# Focal power of a weak einzel lens and the Picht factor

## Result and premises

An einzel lens is an axisymmetric electrostatic lens with the same potential on both sides. Let $qU(z)$ be the kinetic energy of an ion of charge $q$ at position $z$ on the axis, and let $U_0$ be the value of $U$ on either side of the lens. The paraxial focal power of a weak lens is

$$
\frac1f=\frac{3}{16}\int_{-\infty}^{\infty}\left(\frac{U'}{U}\right)^2dz , \tag{1}
$$

where a prime denotes $d/dz$. The power is positive for either polarity of the centre electrode, and it does not contain the ion mass.

The coefficient $3/16$ follows when the Picht variable $R=r\,(U/U_0)^{1/4}$ is held constant across the lens, $r$ being the distance of the ray from the axis. Holding $r$ itself constant gives the **wrong** coefficient $1/8$. The power then comes out too small by one third and the focal length too long by one half.

The premises are these:

- The ion is nonrelativistic, with mass $m$ and charge $q>0$. The field is static and axisymmetric. There is no space charge, no magnetic field and no collision.
- The ray lies in a plane through the axis, and the equations of motion are kept to first order in $r$ and $r'$ (the paraxial approximation).
- The electrostatic potential on the axis, $\phi(z)$, is zero on both sides of the lens, so that $U=U_0-\phi$. The ion is not reflected: $U>0$ for all $z$.
- The lens is weak: $U=U_0[1+\varepsilon g(z)]$ with $|\varepsilon|\ll1$. The shape $g$ is fixed and has peak value 1. It falls off, with its derivatives, fast enough for the integrals below to converge and for the boundary terms to vanish.
- A ray that enters parallel to the axis at height $r_0$ leaves with slope $-r_0/f$. This defines $f$, and $f>0$ means convergence.

Under these premises (1) is correct through third order in $\varepsilon$, as the mended derivation shows.

The numerical case is a beamline test with Ar⁺ ions of 10 keV, so that $U_0$ = 10 kV. The lens is modelled by a Gaussian bump in the axial potential,

$$
\phi(z)=\phi_0\,g(z),\qquad g(z)=e^{-z^2/2\sigma^2},\qquad \varepsilon=-\frac{\phi_0}{U_0}. \tag{2}
$$

The model has an assumed width $\sigma$ = 10 mm and an assumed peak potential $|\phi_0|$ = 1 kV, which give $|\varepsilon|$ = 0.10. The beam enters parallel to the axis with an assumed radius of 1 mm. A positive $\phi_0$ slows the ions at the centre ($\varepsilon<0$), and a negative $\phi_0$ speeds them up ($\varepsilon>0$).

## The ray equation

The wrong attempt and the mended derivation both start from

$$
\left(\sqrt U\,r'\right)'=-\frac{U''}{4\sqrt U}\,r . \tag{3}
$$

To prove it, expand the potential about the axis. Laplace's equation fixes the term in $r^2$:

$$
\Phi(r,z)=\phi(z)-\frac{r^2}{4}\phi''(z)+O(r^4).
$$

To first order in $r$ the radial field is $E_r=-\partial\Phi/\partial r=r\phi''/2=-rU''/2$. To the same order the axial speed is $v=\sqrt{2qU/m}$, and $d/dt=v\,d/dz$. The radial equation of motion $m\ddot r=qE_r$ becomes

$$
m\,v\,(v\,r')'=2q\sqrt U\left(\sqrt U\,r'\right)'=-\frac q2\,U''r ,
$$

which is (3). The mass and the charge have cancelled. The radial force points towards the axis where $U''>0$ and away from it where $U''<0$.

Now integrate (3) over all $z$. The quantity $\sqrt U\,r'$ starts at zero and ends at $-\sqrt{U_0}\,r_0/f$, so

$$
\frac1f=\frac{1}{4r_0\sqrt{U_0}}\int_{-\infty}^{\infty}\frac{U''}{\sqrt U}\;r(z)\,dz . \tag{4}
$$

Equation (4) makes no use of the weakness of the lens. It contains the unknown ray $r(z)$, for which an approximation has to be supplied.

## The wrong attempt

**The argument of this section is wrong, and so is its result.** Its lines carry the label W, and its focal length is written $f_{\mathrm w}$.

The attempt reasons that a weak lens has a focal length much greater than its own length, so that the ray changes direction inside the lens but has no room to change height. It therefore puts

$$
r(z)=r_0\quad\text{throughout the lens.} \tag{W1}
$$

With this, $r_0$ cancels from (4):

$$
\frac1{f_{\mathrm w}}=\frac{1}{4\sqrt{U_0}}\int_{-\infty}^{\infty}U''\,U^{-1/2}\,dz . \tag{W2}
$$

Integrate by parts. The boundary term vanishes because $U'=0$ on both sides, and $(U^{-1/2})'=-\tfrac12U'U^{-3/2}$. Hence

$$
\frac1{f_{\mathrm w}}=\frac{1}{8\sqrt{U_0}}\int_{-\infty}^{\infty}U'^2\,U^{-3/2}\,dz
=\frac18\int_{-\infty}^{\infty}\left(\frac{U}{U_0}\right)^{1/2}\left(\frac{U'}{U}\right)^2dz . \tag{W3}
$$

For a weak lens the factor $(U/U_0)^{1/2}$ is replaced by 1, and the attempt ends with

$$
\frac1{f_{\mathrm w}}=\frac18\int_{-\infty}^{\infty}\left(\frac{U'}{U}\right)^2dz\qquad\textbf{(wrong).} \tag{W4}
$$

For the Ar⁺ beam and the bump (2), line (W4) gives the wrong focal lengths 8.06 m with the decelerating centre and 10.0 m with the accelerating centre.

Line (W4) has the dimension of an inverse length, is positive for both polarities, is free of the ion mass and starts at order $\varepsilon^2$. It shares all four properties with (1), so none of them can expose the mistake. A test has to be sensitive to the numerical coefficient.

## The symptom

**The error of (W4) does not vanish as the lens is made weaker.** For a profile whose ray can be traced in closed form, the ratio of the power (W4) to the traced power tends to $2/3$ as $\varepsilon\to0$. A valid weak-lens formula has to give the limit 1.

The attempt made no use of the shape of the bump, so any shape can serve for the test. Take a triangle. Let $U=U_0$ for $|z|\ge d$, and let $U$ run linearly from $U_0$ at $z=\pm d$ to $s^2U_0$ at $z=0$, where $s=\sqrt{1+\varepsilon}$. Each corner is understood as the limit of a rounded corner in the paraxial equation (3).

Introduce the reduced slope $p=\sqrt{U/U_0}\;r'$, which equals the true slope outside the lens. Between corners $U''=0$, so (3) keeps $p$ constant. Across either half of the triangle the height changes by $p\ell$, where

$$
\ell=\int_{-d}^{0}\sqrt{\frac{U_0}{U}}\;dz=\frac{2d}{1+s}.
$$

At a corner $r$ is continuous and $U'$ jumps by some amount $\Delta U'$. Integrating (3) across the corner gives

$$
\Delta p=-\frac{\Delta U'}{4\sqrt{UU_0}}\;r .
$$

The jump $\Delta U'$ is $(s^2-1)U_0/d$ at each outer corner and $-2(s^2-1)U_0/d$ at the centre. Put $k=(s^2-1)/4d$. Then $\Delta p=-kr$ at the outer corners, $\Delta p=2kr/s$ at the centre, and $k\ell=(s-1)/2$. A ray that enters parallel to the axis passes the three corners as follows.

| Corner | Height $r/r_0$ | $p/r_0$ just after the corner |
|---|---|---|
| $z=-d$ | $1$ | $-k$ |
| $z=0$ | $(3-s)/2$ | $k(3-2s)/s$ |
| $z=d$ | $(8s-3s^2-3)/2s$ | $-3k(s-1)(3-s)/2s$ |

The last entry is $-1/f$. Without any expansion in $\varepsilon$, the traced power is therefore

$$
\frac1f=\frac{3\,(s^2-1)(s-1)(3-s)}{8\,s\,d}. \tag{5}
$$

For the same triangle the integral that appears in (1) and (W4) is

$$
\int_{-\infty}^{\infty}\left(\frac{U'}{U}\right)^2dz=\frac{2\,(s^2-1)^2}{s^2d}.
$$

Dividing (5) by this integral gives the coefficient $C$ that reproduces the traced ray:

$$
C=\frac{3\,s\,(3-s)}{16\,(s+1)}=\frac{3}{16}\left[1-\frac{(s-1)^2}{s+1}\right]. \tag{6}
$$

As $s\to1$ the coefficient tends to $3/16$. The table compares both formulas with the trace for several test amplitudes.

| $\varepsilon$ | Traced coefficient $C$ | Power (W4) over traced power | Power (1) over traced power |
|---|---|---|---|
| -0.40 | 0.18213 | 0.6863 | 1.02947 |
| -0.10 | 0.18725 | 0.6676 | 1.00135 |
| -0.01 | 0.18750 | 0.6667 | 1.00001 |
| 0.01 | 0.18750 | 0.6667 | 1.00001 |
| 0.10 | 0.18728 | 0.6674 | 1.00116 |
| 0.40 | 0.18462 | 0.6771 | 1.01562 |

The last column approaches 1 from both sides of $\varepsilon=0$, while the column before it approaches $2/3$. A relative error that survives the limit $\varepsilon\to0$ means that the attempt has lost a term of the same order as the one it kept.

The amplitude $\varepsilon$ of the triangle varies continuously in the figure, which shows the powers (1) and (W4) divided by the traced power (5); neither ratio depends on the half-width $d$. The curve for (1) touches 1 at $\varepsilon=0$ and departs from it only quadratically. The curve for (W4) has its minimum of $2/3$ there, so in the range shown the wrong formula is at its worst for the weakest lens.

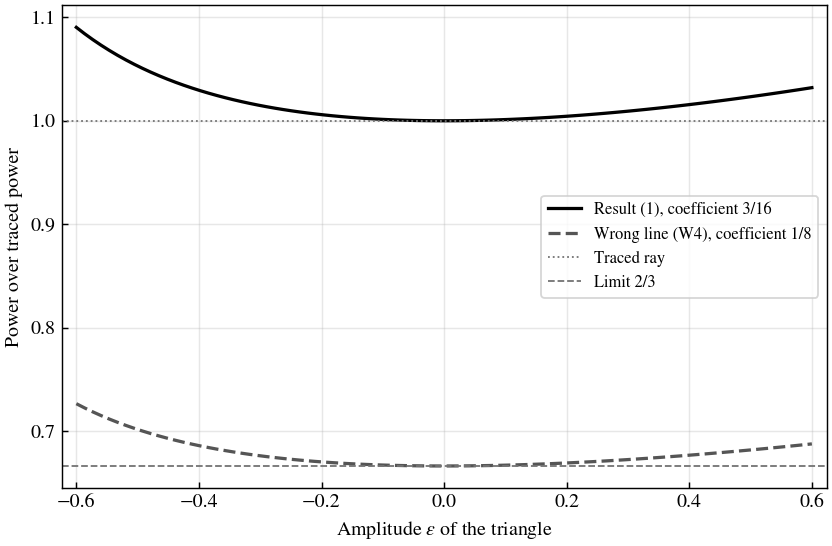

## The faulty line

**The fault is in (W1).** Inside the lens the height of the ray changes at first order in $\varepsilon$, and this change supplies one third of the leading power. The later lines are not responsible. The step from (W2) to (W3) is an identity, and the step from (W3) to (W4) alters the result at order $\varepsilon^3$, whereas the discrepancy is of order $\varepsilon^2$.

To find the change of height, write $r=r_0[1+\varepsilon\rho(z)+O(\varepsilon^2)]$ and collect the terms of first order in (3):

$$
\rho''=-\tfrac14\,g'' .
$$

Both $\rho$ and $\rho'$ vanish far upstream, so $\rho=-g/4$ and

$$
r(z)=r_0\left[1-\tfrac14\,\varepsilon g(z)+O(\varepsilon^2)\right]. \tag{7}
$$

The triangle agrees with this: its height at the centre is $r_0(3-s)/2=r_0[1-\varepsilon/4+O(\varepsilon^2)]$. The first-order displacement disappears again behind the lens, where $g=0$. A long focal length thus shows that the final slope is small, of order $\varepsilon^2$, but the slopes inside the lens are of order $\varepsilon$. The reasoning that led to (W1) confused the two.

Insert (7) into (4), together with $U''=\varepsilon U_0g''$ and $\sqrt{U_0/U}=1-\varepsilon g/2+O(\varepsilon^2)$:

$$
\frac1f=\frac{\varepsilon}{4}\int_{-\infty}^{\infty}g''\left(1-\tfrac12\,\varepsilon g-\tfrac14\,\varepsilon g\right)dz+O(\varepsilon^3).
$$

The term of first order vanishes, since $\int g''\,dz=0$: at this order the inward and outward impulses cancel. The leading power comes from the two corrections in the bracket. With $\int g\,g''\,dz=-\int g'^2\,dz$,

$$
\frac1f=\left(\underbrace{\frac18}_{\text{speed}}+\underbrace{\frac1{16}}_{\text{height}}\right)\varepsilon^2\int_{-\infty}^{\infty}g'^2\,dz+O(\varepsilon^3). \tag{8}
$$

The attempt kept the change of speed and dropped the change of height.

Both contributions converge the beam, whatever the sign of $\varepsilon$. With a decelerating centre the force at the middle of the bump points inwards. The ion is slower there and farther from the axis, so the inward force acts for longer and is stronger. With an accelerating centre the force at the middle points outwards. The ion is then faster and nearer to the axis, so the outward force acts for less time and is weaker.

Equation (7) is the first-order expansion of $r=r_0(U_0/U)^{1/4}$, and the factor $(U_0/U)^{1/4}$ is the Picht scaling that (W1) leaves out. Restoring it in (4) changes the power of $U$ in (W2) from $-1/2$ to $-3/4$. The same integration by parts then yields $\tfrac14\cdot\tfrac34$ in place of $\tfrac14\cdot\tfrac12$:

$$
\frac{1}{4U_0^{1/4}}\int_{-\infty}^{\infty}U''\,U^{-3/4}\,dz=\frac3{16}\int_{-\infty}^{\infty}\left(\frac U{U_0}\right)^{1/4}\left(\frac{U'}{U}\right)^2dz .
$$

This agrees with (1) and (8) at order $\varepsilon^2$.

## The mended derivation

**The Picht variable $R=r\,(U/U_0)^{1/4}$ obeys**

$$
R''+T(z)\,R=0,\qquad T=\frac3{16}\left(\frac{U'}{U}\right)^2 . \tag{9}
$$

Because $T$ is of order $\varepsilon^2$, the variable $R$ has no first-order change inside the lens.

For the proof put $w=U'/U$, so that $U''/U=w'+w^2$. Dividing (3) by $\sqrt U$ gives

$$
r''+\frac w2\,r'+\frac{w'+w^2}{4}\,r=0 .
$$

The derivatives of $r=(U/U_0)^{-1/4}R$ are

$$
r'=\left(\frac U{U_0}\right)^{-1/4}\left(R'-\frac w4R\right),\qquad
r''=\left(\frac U{U_0}\right)^{-1/4}\left(R''-\frac w2R'-\frac{w'}4R+\frac{w^2}{16}R\right).
$$

On substitution the terms in $R'$ cancel, and so do the terms in $w'R$. The terms in $w^2R$ have the total coefficient

$$
\frac1{16}-\frac18+\frac14=\frac3{16},
$$

which proves (9).

Outside the lens $U=U_0$ and $w=0$, so $R=r$ and $R'=r'$ on both sides. This is where the equality of the two outer potentials enters. For a ray that arrives parallel to the axis, integrating (9) once and twice gives

$$
\frac1f=\frac1{r_0}\int_{-\infty}^{\infty}T(z)R(z)\,dz,\qquad
R(z)=r_0-\int_{-\infty}^{z}(z-t)\,T(t)R(t)\,dt . \tag{10}
$$

Solve the second equation by iteration, starting from $R=r_0$, and insert the result in the first. Each iteration brings one more factor of $T$, and hence of $\varepsilon^2$:

$$
\frac1f=P_1-P_2+O(\varepsilon^6),
$$

$$
P_1=\int_{-\infty}^{\infty}T\,dz,\qquad
P_2=\int_{-\infty}^{\infty}T(z)\int_{-\infty}^{z}(z-t)\,T(t)\,dt\,dz . \tag{11}
$$

The term $P_1$ is the result (1). The correction $P_2$ is of order $\varepsilon^4$, so (1) is correct through third order, as stated. Freezing $R$ in (10) causes a relative error of order $\varepsilon^2$, which vanishes with the strength of the lens. Freezing $r$ in (4) causes a relative error that stays finite.

The triangle checks the correction too. To leading order it has $T=3\varepsilon^2/16d^2$ over a length $2d$, so that $P_2/P_1=T(2d)^2/6=\varepsilon^2/8$. The bracket in (6) expands to $1-\varepsilon^2/8+O(\varepsilon^3)$, in agreement.

The integrand of $P_1$ is a square, so any weak lens with a nonconstant $U$ converges the beam, for either polarity. Neither $m$ nor $q$ appears in (9). Ions of different mass or charge state that were accelerated from rest through the same voltage have the same $U(z)$ and the same focus, and the lens does not separate them.

## Size of the error for the Ar⁺ beam

**Line (W4) gives $2/3$ of the power (1) and $3/2$ of its focal length**, for any width, amplitude and polarity of the bump, because the two formulas contain the same integral.

For the Gaussian (2), put $x=z/\sigma$. Equation (1) becomes

$$
\frac1f=\frac{3\varepsilon^2}{16\sigma}\int_{-\infty}^{\infty}\frac{x^2e^{-x^2}}{\left(1+\varepsilon e^{-x^2/2}\right)^2}\,dx . \tag{12}
$$

Expand the denominator and use $\int_{-\infty}^{\infty}x^2e^{-bx^2}dx=\sqrt\pi/(2b^{3/2})$ with $b=1$ and $b=3/2$:

$$
\frac1f=\frac{3\sqrt\pi}{32}\,\frac{\varepsilon^2}{\sigma}\left[1-2\left(\frac23\right)^{3/2}\varepsilon+O(\varepsilon^2)\right]. \tag{13}
$$

The wrong formula has $\sqrt\pi/16$ in place of $3\sqrt\pi/32$. The leading term of (13) gives a focal length of 6.02 m for both polarities, against the wrong value 9.03 m. The next term makes the decelerating lens the stronger of the two.

The table lists the model's results, with the integral in (12) evaluated numerically. Its last row comes from the first iteration of (10).

| Quantity | Decelerating centre | Accelerating centre |
|---|---|---|
| $\phi_0$ (kV) | 1.0 | −1.0 |
| Power from (1) (m⁻¹) | 0.186 | 0.150 |
| Wrong power from (W4) (m⁻¹) | 0.124 | 0.0998 |
| Focal length $f$ from (1) (m) | 5.37 | 6.68 |
| Wrong focal length $f_{\mathrm w}$ (m) | 8.06 | 10.02 |
| Error $f_{\mathrm w}-f$ (m) | 2.69 | 3.34 |
| Picht factor $(U_0/U)^{1/4}-1$ at $z=0$ (%) | 2.67 | −2.35 |
| Change $R/r_0-1$ at $z=0$ (%) | −0.10 | −0.086 |

At the centre the change of height due to the Picht factor is more than twenty times the change of $R$. It is 2.67 % of $r_0$ with the decelerating centre, yet leaving it out removes a third of the power, because the power is what remains after the first-order impulses have cancelled.

The thin-lens correction $P_2$ cannot account for an error of this size. To leading order $T=(3\varepsilon^2/16\sigma^2)\,x^2e^{-x^2}$, and the integrals in (11) reduce to

$$
G(x)=\int_{-\infty}^{x}(x-y)\,y^2e^{-y^2}dy=\frac{\sqrt\pi}{4}\,x\,(1+\operatorname{erf}x)+\frac12e^{-x^2},
$$

$$
\int_{-\infty}^{\infty}x^2e^{-x^2}G(x)\,dx=\frac{7\sqrt{2\pi}}{32}.
$$

It follows that

$$
\frac{P_2}{P_1}=\frac{21\sqrt2}{256}\,\varepsilon^2+O(\varepsilon^3). \tag{14}
$$

The leading term is 0.12 % for this lens, less than a hundredth of the relative error in the power (W4).

The error affects the beamline test in two ways. First, it misplaces the screen. Since $T$ is even in $z$, the first iteration of (10) gives $r=r_0(1-z/f)$ behind the lens. A screen placed at $z=f_{\mathrm w}=3f/2$ meets each ray at $r=-r_0/2$, after it has crossed the axis. With the decelerating centre that screen stands 2.69 m behind the focus. Where the attempt predicts a paraxial point, it shows a spot of radius 0.50 mm, half the radius of the incoming beam.

Second, it leads to the wrong voltage. To leading order the power is proportional to $\phi_0^2$, so a peak potential chosen from (W4) for a prescribed focal length is too large by the factor $\sqrt{3/2}$, or by 22.5 %. To that order, a prescribed focal length of 6.02 m needs $|\phi_0|$ = 1 kV. The wrong formula calls for 1.22 kV, and with that setting the beam comes to a focus at 4.01 m, two thirds of the intended distance.